Viscosity from the edge roughness left after a bake

I want the viscosity of a resist line from the way its edge roughness falls during a bake. The values below are made for the exercise and rounded as data are. They stand for EUV-patterned hydroxystyrene copolymer lines held at one temperature for a time t; σ is the standard deviation of the position of one edge.

t (s) | σ (nm)
0 | 1.53
15 | 1.08
30 | 0.96
60 | 0.73
120 | 0.59
240 | 0.41
480 | 0.30

Each of the N = 7 values of ln σ has an independent error ε = 0.03, rounding included, and the times carry none. The correlation length before the bake is given as ξ = 10 ± 1 nm. All errors are one standard deviation.

Model

I treat the sidewall as a Newtonian half-space y < 0 with constant viscosity η and surface tension γ, in incompressible Stokes flow, without gravity or stress from the gas. The line is infinitely long, its edge displacement h(x, t) is uniform over the height, and the boundary conditions are linearised in h. Everything I infer belongs to this model.

For a mode h = hₖ cos kx with k > 0, the velocity and pressure

v_x = U ky exp(ky) sin kx,
v_y = U (1 − ky) exp(ky) cos kx,
p = −2ηkU exp(ky) cos kx

solve ∇·v = 0 and η∇²v = ∇p, vanish at depth and give no shear stress at y = 0. The normal stress there, −p + 2η ∂v_y/∂y = 2ηkU cos kx, must equal γ ∂²h/∂x². Since dhₖ/dt = U,

dhₖ/dt = −(γk/2η) hₖ.

The power in a mode decays at twice this rate. I take the initial one-sided spectrum as P(k) = (2σ₀²ξ/π)/(1 + k²ξ²), whose integral over k > 0 is σ₀², and include no thermal forcing. With q = kξ, τ = ηξ/γ and a = t/τ, the variance ratio is

R(a) = σ²/σ₀² = (2/π) f(a), with f(a) = ∫₀^∞ exp(−aq) dq/(1 + q²).

Differentiating under the integral gives f″ + f = 1/a. The solution that vanishes at infinity is

f(a) = Ci(a) sin a + [π/2 − Si(a)] cos a,

where Si(a) = ∫₀^a (sin z/z) dz and Ci(a) = −∫ₐ^∞ (cos z/z) dz.

Substituting z = aq gives a f(a) = ∫₀^∞ exp(−z) dz/(1 + z²/a²), which rises monotonically to 1. At long times, therefore, R → 2/(πa) and σ² → 2σ₀²τ/(πt).

Fit

The curve σ(t) contains two parameters, σ₀ and τ. For a trial τ I form

wᵢ = ln σᵢ − ½ ln R(tᵢ/τ),

with σᵢ in nm and R(0) = 1. The least-squares value of ln σ₀ is the mean ⟨w⟩, which leaves Σ(wᵢ − ⟨w⟩)² to be minimised over τ. The minimum lies at τ = 29.4 s and σ₀ = 1.51 nm. There the sum divided by ε² is χ² = 4.3, for 5 degrees of freedom.

The edge roughness σ is plotted against bake time on logarithmic axes, which leave out the reading at t = 0, together with the fitted curve for σ₀ = 1.51 nm and τ = 29.4 s. The last three readings lie close to the long-time limit σ = σ₀√(2τ/πt), a straight line of slope −1/2 that depends only on σ₀²τ. At earlier times the curve bends away from this line towards σ₀, and this bend lets the fit separate the two parameters.

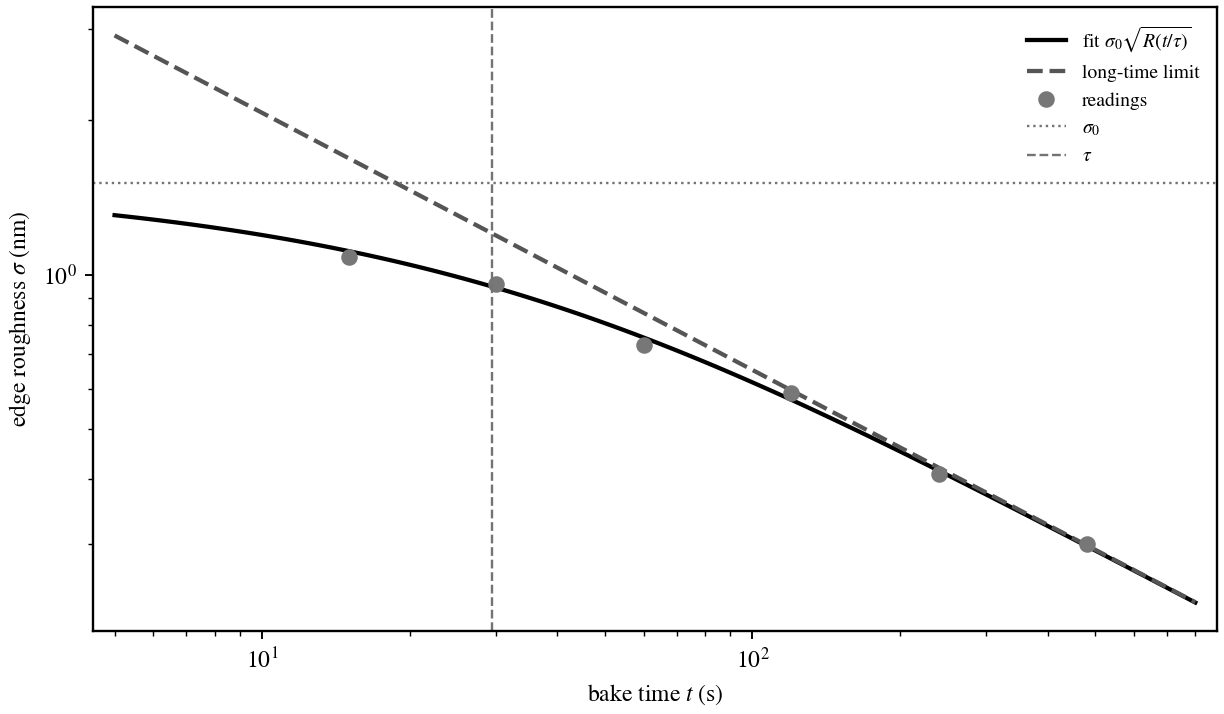

How the errors carry through

The sensitivity of a reading to τ is

s = ∂ ln σ/∂ ln τ = a g(a)/(2f(a)),
g(a) = −f′(a) = [π/2 − Si(a)] sin a − Ci(a) cos a.

At t = 0 the reading does not depend on τ, so s = 0. For t > 0, f falls while af rises, so 0 < ag < f and 0 < s < 1/2. In the order of the table, the fit gives s = 0, 0.197, 0.279, 0.364, 0.435, 0.476 and 0.493.

To first order, errors eᵢ in ln σᵢ are fitted by δ ln σ₀ + sᵢ δ ln τ, a straight line in sᵢ. With D = Σ(sᵢ − ⟨s⟩)², linear regression gives

δ ln τ = Σ(sᵢ − ⟨s⟩) eᵢ/D,
δ ln σ₀ = ⟨e⟩ − ⟨s⟩ δ ln τ.

Because Σ(sᵢ − ⟨s⟩) = 0, the quantities ⟨e⟩ and δ ln τ are uncorrelated, and

Var(ln τ) = ε²/D,
Var(ln σ₀) = ε² (1/N + ⟨s⟩²/D),
Cov(ln σ₀, ln τ) = −ε² ⟨s⟩/D.

Here ⟨s⟩ = 0.321 and D = 0.189, so

τ = 29.4 ± 2.0 s, σ₀ = 1.51 ± 0.04 nm,

with a correlation coefficient of -0.89. As a check I raise the first ln σ by ε and refit: ln τ changes by -0.052, against -0.051 from the linear formula.

Since D ≤ Σ(sᵢ − 1/4)² ≤ N/16, no choice of N bake times brings the first-order error of ln τ below 4ε/√N = 0.045; my times give 0.069. The last three readings alone would give 0.71. Their sensitivities lie close together, and in the long-time limit the data fix the product σ₀²τ but not its factors.

Viscosity and bake time

The roughness curve and ξ determine the ratio γ/η = ξ/τ = 0.34 nm/s. To separate η I assume γ = 0.03 ± 0.003 N/m, which gives

η = γτ/ξ = 8.8 × 10⁷ Pa s.

For independent errors in τ, ξ and γ,

Var(ln η) = ε²/D + (δξ/ξ)² + (δγ/γ)²,

so the relative error of η is 16 %. The errors of ξ and γ together contribute more to it than the roughness readings do.

The time t* needed to reach a target σ* = 0.5 nm follows from R(t*/τ) = (σ*/σ₀)² and needs neither ξ nor γ. Let s* be the sensitivity at t*. Varying the condition at fixed σ* gives δ ln t* = δ ln τ + (δ ln σ₀)/s*, hence

Var(ln t*) = (ε/s*)² [1/N + (s* − ⟨s⟩)²/D].

With s* = 0.457 I find t* = 162 ± 5 s. Its relative error of 3.2 % is smaller than that of τ, because the anticorrelated errors of σ₀ and τ partly cancel.